# Bow of a thinned silicon wafer from its grinding damage

Dear colleague,

A ground wafer bends because a thin layer at its ground face pushes or pulls on the crystal beneath it. The bow is set by the force per unit width in that layer, the biaxial stiffness of the crystal, and the thickness and diameter of the wafer. Here is the problem with numbers for a thinned silicon wafer, followed by a solution that starts from the balance of forces and moments.

## The problem

A (001) silicon wafer of diameter $D$ has been fine-ground on one face to a total thickness $h$, which includes the damaged layer. The wafer is off its carrier, its edge is free, and gravity is left out of the load. The other face carries no film and no damage. Before grinding the wafer was flat and free of stress.

The damaged layer has thickness $t_d$ and a mean equibiaxial stress $s$, counted positive in tension. This is the stress that the layer has while the wafer is held flat, at the in-plane dimensions of the undamaged crystal. Both $s$ and $t_d$ are assumed parameters of the model, so the bows below are those of the model wafer. The layer is given the elastic constants of the crystal.

| Quantity | Value | Origin |
|---|---|---|
| Diameter $D$ | 100 mm | given |
| Thickness $h$ | 150 µm | given |
| Damaged layer $t_d$ | 0.2 µm | assumed |
| Stress magnitude $\lvert s\rvert$, compressive | 100 MPa | assumed |
| $C_{11}$ of Si | 165.64 GPa | compiled value, Oses 2018 |
| $C_{12}$ of Si | 63.94 GPa | compiled value, Oses 2018 |
| $C_{44}$ of Si | 79.51 GPa | compiled value, Oses 2018 |

The compilation states no temperature for the three elastic constants.

Find:

1. the biaxial modulus of the wafer;
2. the size and direction of the bow;
3. the bow of a wafer with the same damage but a thickness of 525 µm;
4. the changes in the answer to part 2 caused by the finite thickness of the layer and by the stretching of the bent wafer;
5. the depth of damage to remove, without adding new stress, to bring the bow down to 10 µm.

**Conventions.** The coordinate $z$ starts at the mid-plane and points out of the ground face, which lies at $z=h/2$. The deflection $w$ is counted along $z$. The signed bow $b$ is the height of the centre of the mid-plane above the plane through its rim. A positive $b$ therefore means a convex ground face.

## Part 1: the biaxial modulus

Let the crystal be strained equally along the two in-plane cube axes, $\varepsilon_x=\varepsilon_y=\varepsilon$, with no stress through the thickness. Hooke's law for a cubic crystal gives

$$\sigma_z = 2C_{12}\varepsilon + C_{11}\varepsilon_z = 0 \quad\Rightarrow\quad \varepsilon_z=-\frac{2C_{12}}{C_{11}}\,\varepsilon .$$

The in-plane stress is then

$$\sigma_x=\sigma_y=(C_{11}+C_{12})\varepsilon+C_{12}\varepsilon_z = M\varepsilon,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .$$

An equibiaxial strain looks the same from every in-plane direction, and so does the equibiaxial stress. Hence $M$ equals $E/(1-\nu)$ for any in-plane direction, provided that $E$ and $\nu$ belong to the same direction and $\nu$ describes the contraction within the wafer plane. With the data,

$$M = \left(165.64+63.94-\frac{2\times 63.94^2}{165.64}\right)\mathrm{GPa} = 180.2\ \mathrm{GPa}.$$

The condition on $E$ and $\nu$ matters here. In terms of the compliances

$$S_{11}=\frac{C_{11}+C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\quad S_{12}=\frac{-C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\quad S_{44}=\frac{1}{C_{44}},$$

a pull along [100] gives $E_{100}=1/S_{11}=130$ GPa and $\nu_{100}=-S_{12}/S_{11}=0.279$. A pull $\sigma$ along [110] has the components $\sigma_x=\sigma_y=\tau_{xy}=\sigma/2$ on the cube axes. The strain along the pull is $(\varepsilon_x+\varepsilon_y+\gamma_{xy})/2$, so

$$\frac{1}{E_{110}}=\frac{S_{11}+S_{12}}{2}+\frac{S_{44}}{4},\qquad E_{110}=169\ \mathrm{GPa}.$$

Combining $E_{110}$ with $\nu_{100}$ would give 234 GPa in place of $M$, and with it too small a bow.

## Part 2: the bow

### Balance of force and moment

Let the wafer go from its flat state. It takes up a uniform in-plane strain $\varepsilon_0$ and a curvature $\kappa$, equal in all in-plane directions. For a thin plate whose normals stay straight and normal to the mid-plane, the added strain at height $z$ is $\varepsilon_0+\kappa z$. A positive $\kappa$ stretches the ground face relative to the mid-plane.

With $\sigma_d(z)$ for the layer stress in the flat state, the stress in the free wafer is

$$\sigma(z)=\sigma_d(z)+M(\varepsilon_0+\kappa z),$$

where $\sigma_d$ vanishes outside the layer. Nothing pulls or twists the edge, so both the force and the moment per unit width must vanish:

$$\int_{-h/2}^{h/2}\sigma\,dz = s\,t_d+Mh\varepsilon_0=0,$$

$$\int_{-h/2}^{h/2}\sigma z\,dz = s\,t_d\,z_c+\frac{Mh^3}{12}\kappa=0 .$$

Here $z_c$ is the height of the centroid of the layer stress. The two balances separate because $z$ is measured from the mid-plane. They give

$$\varepsilon_0=-\frac{s\,t_d}{Mh},\qquad \kappa=-\frac{12\,s\,t_d\,z_c}{Mh^3}.$$

If the stress has one sign throughout the layer, its centroid lies inside the layer, between $h/2-t_d$ and $h/2$. For $t_d\ll h$ we may therefore set $z_c=h/2$, whatever the stress profile, and obtain

$$\kappa=-\frac{6\,s\,t_d}{Mh^2}.$$

Force and moment now vanish at every point of the plate. The equations of equilibrium and the free-edge conditions of linear plate theory are thus both met.

### From curvature to bow

The strain $\kappa z$ belongs to a deflection with $\partial^2w/\partial x^2=\partial^2w/\partial y^2=-\kappa$ and no twist. For small slopes this is the paraboloid $w(r)=w(0)-\kappa r^2/2$. The centre stands above the rim by

$$b=w(0)-w(D/2)=\frac{\kappa D^2}{8}.$$

Inserting $\kappa$, and then $M=E/(1-\nu)$, gives the bow formula:

$$b=-\frac{3\,s\,t_d D^2}{4Mh^2},\qquad |b|=\frac{3(1-\nu)\,|s|\,t_d\,D^2}{4Eh^2}.$$

### Numbers

The layer carries a force per unit width of

$$|s|\,t_d=(100\ \mathrm{MPa})(0.2\ \mathrm{µm})=20\ \mathrm{N/m}.$$

The bow is

$$|b|=\frac{3\,(20\ \mathrm{N/m})(100\ \mathrm{mm})^2}{4\,(180.2\ \mathrm{GPa})(150\ \mathrm{µm})^2}=37.0\ \mathrm{µm}.$$

The units reduce as $(\mathrm{N/m})\,\mathrm{m^2}/(\mathrm{N/m^2}\cdot\mathrm{m^2})=\mathrm{m}$. Since $s$ is negative, $b$ is positive: **the ground face is convex, and the bow is 37.0 µm**. The radius of curvature is $1/\kappa=D^2/(8b)=33.8$ m. With the mixed modulus from part 1 the result would have been 28.5 µm.

### A look inside the wafer

The same solution gives the stress in the undamaged crystal. To leading order in $t_d/h$, it runs linearly from $-4s\,t_d/h$ just below the layer to $+2s\,t_d/h$ at the opposite face. For our compressive layer these are

- a tension of 0.533 MPa just below the layer;
- a compression of 0.267 MPa at the opposite face.

The average of the two end values is $-s\,t_d/h$. Multiplied by $h$, it balances the layer force $s\,t_d$, as it must.

## Part 3: the thicker wafer

At fixed $s\,t_d$, $M$ and $D$, the formula gives $|b|\propto 1/h^2$. Hence

$$|b(525\ \mathrm{µm})|=37.0\ \mathrm{µm}\times\left(\frac{150}{525}\right)^2=3.02\ \mathrm{µm}.$$

Going from the thicker wafer to the thinner one at constant damage multiplies the bow by 12.25. One power of $h$ comes from the lever arm $h/2$ of the layer force, which shrinks on thinning. The other three come from the bending stiffness, which falls as $h^3$. The net result is $h/h^3=1/h^2$.

The same power law tells you how well to know the thickness. Differentiation gives $d|b|/dh=-2|b|/h$, so near 150 µm each additional micrometre of thickness lowers the bow by 0.493 µm.

## Part 4: the two small quantities

### Finite layer thickness

For a stress that is uniform through the layer, $z_c=(h-t_d)/2$ and

$$\kappa=-\frac{6\,s\,t_d\,(h-t_d)}{Mh^3}.$$

The bow is lower than in the thin-layer formula by the fraction $t_d/h$, here 0.133 %.

A related question is which stress you have in hand. If $s$ was measured on the free wafer, the layer has already relaxed a little. Averaging $\sigma(z)$ over the layer gives

$$\bar\sigma_{\rm free}=s\left[1-4\frac{t_d}{h}+6\left(\frac{t_d}{h}\right)^2-3\left(\frac{t_d}{h}\right)^3\right].$$

The free and the held-flat stresses differ here by 0.532 %.

### Stretching of the bent wafer

A flat disc cannot become a paraboloid without some in-plane strain. Linear plate theory leaves this strain out. To include it, keep the shape $w=w(0)-\kappa r^2/2$, let the in-plane displacements adjust freely, and minimise the elastic energy over $\kappa$. The result is the best bow within the family of paraboloids.

With the squared slopes included in the mid-plane strains, as in von Kármán's plate theory, compatibility requires

$$\frac{\partial^2\varepsilon_x}{\partial y^2}+\frac{\partial^2\varepsilon_y}{\partial x^2}-\frac{\partial^2\gamma_{xy}}{\partial x\,\partial y}=\left(\frac{\partial^2 w}{\partial x\,\partial y}\right)^2-\frac{\partial^2 w}{\partial x^2}\frac{\partial^2 w}{\partial y^2}=-\kappa^2 .$$

These strains are related to the thickness-averaged stresses by the compliances, apart from the uniform strain $\varepsilon_0$, which drops out of the derivatives. Derive the stresses from a function $\varphi$ through $\sigma_x=\partial^2\varphi/\partial y^2$, $\sigma_y=\partial^2\varphi/\partial x^2$ and $\tau_{xy}=-\partial^2\varphi/\partial x\partial y$, so that equilibrium in the plane holds. With $R=D/2$, the choice

$$\varphi=-\frac{Y\kappa^2}{64}\,(R^2-r^2)^2,\qquad Y=\frac{8}{6S_{11}+2S_{12}+S_{44}},$$

satisfies compatibility for the cubic crystal. Both $\varphi$ and its slope vanish at $r=R$, so the edge is free of traction.

The energy of these stresses follows by integrating half of stress times strain over the disc. It is $\pi Yh\kappa^4R^6/384$. Bending contributes $\pi R^2Mh^3\kappa^2/12$, and the work against the layer stress is $\pi R^2\,s\,t_d\,h\,\kappa$ for a thin layer. Up to a constant, the total is

$$U(\kappa)=\pi R^2\left[\frac{Mh^3\kappa^2}{12}+s\,t_d\,h\,\kappa\right]+\frac{\pi Yh\kappa^4R^6}{384}.$$

Setting $dU/d\kappa=0$ and using $b=\kappa R^2/2$ gives

$$b\left(1+\frac{Y}{M}\,\frac{b^2}{4h^2}\right)=b_{\rm lin},$$

where $b_{\rm lin}$ is the linear result of part 2. The measure of a small deflection is thus the ratio of bow to thickness, and not the ratio of bow to diameter.

For our wafer $b_{\rm lin}/h=0.247$ and $Y=147$ GPa. The root of the cubic equation is $b=36.6$ µm, which is 1.2 % below the linear value. The stretching always opposes the bow in this equation, since $Y$ and $M$ are positive.

The linear bow and the bow with stretching draw apart as the wafer gets thinner, while for thick wafers they nearly coincide. Both are plotted against the thickness $h$ for the compressive layer, with $D=100$ mm, $\lvert s\rvert=100$ MPa and $t_d=0.2$ µm held fixed, and the curve with stretching is the best bow within the family of paraboloids. At the marked thickness of our wafer the gap is still small.

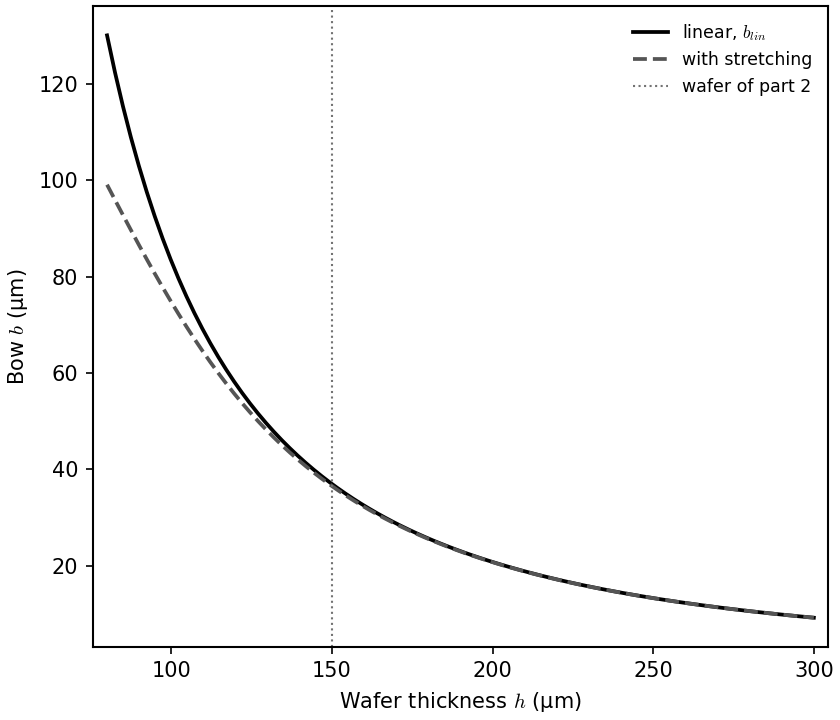

## Part 5: removing part of the damage

Suppose that the stress is uniform through the layer and that a depth $x$ is removed from the ground face without adding new stress. The remaining layer has thickness $t_d-x$ and keeps its held-flat stress $s$. Since $x<t_d\ll h$, the total thickness may be kept at $h$, and the bow falls in proportion to the remaining layer:

$$|b(x)|=|b(0)|\left(1-\frac{x}{t_d}\right).$$

For a target bow $b_t=10$ µm,

$$x=t_d\left(1-\frac{b_t}{|b(0)|}\right)=(0.2\ \mathrm{µm})\left(1-\frac{10\ \mathrm{µm}}{37.0\ \mathrm{µm}}\right)=146\ \mathrm{nm}.$$

A layer of 54.1 nm remains. If the stress varies with depth, replace $s(t_d-x)$ by the integral of the held-flat stress over what is left. The bow then follows that integral, and the required depth depends on the profile.

## Reading your own bow data

Solved for the layer force, the linear formula becomes

$$|s|\,t_d=\frac{4Mh^2}{3D^2}\,|b| .$$

For this wafer each micrometre of bow stands for 0.541 N/m. One bow reading fixes the product $|s|\,t_d$ and leaves its factors open: a layer twice as thick with half the stress gives the same bow in the thin-layer limit. To obtain the mean stress, you need the damage depth from a second measurement.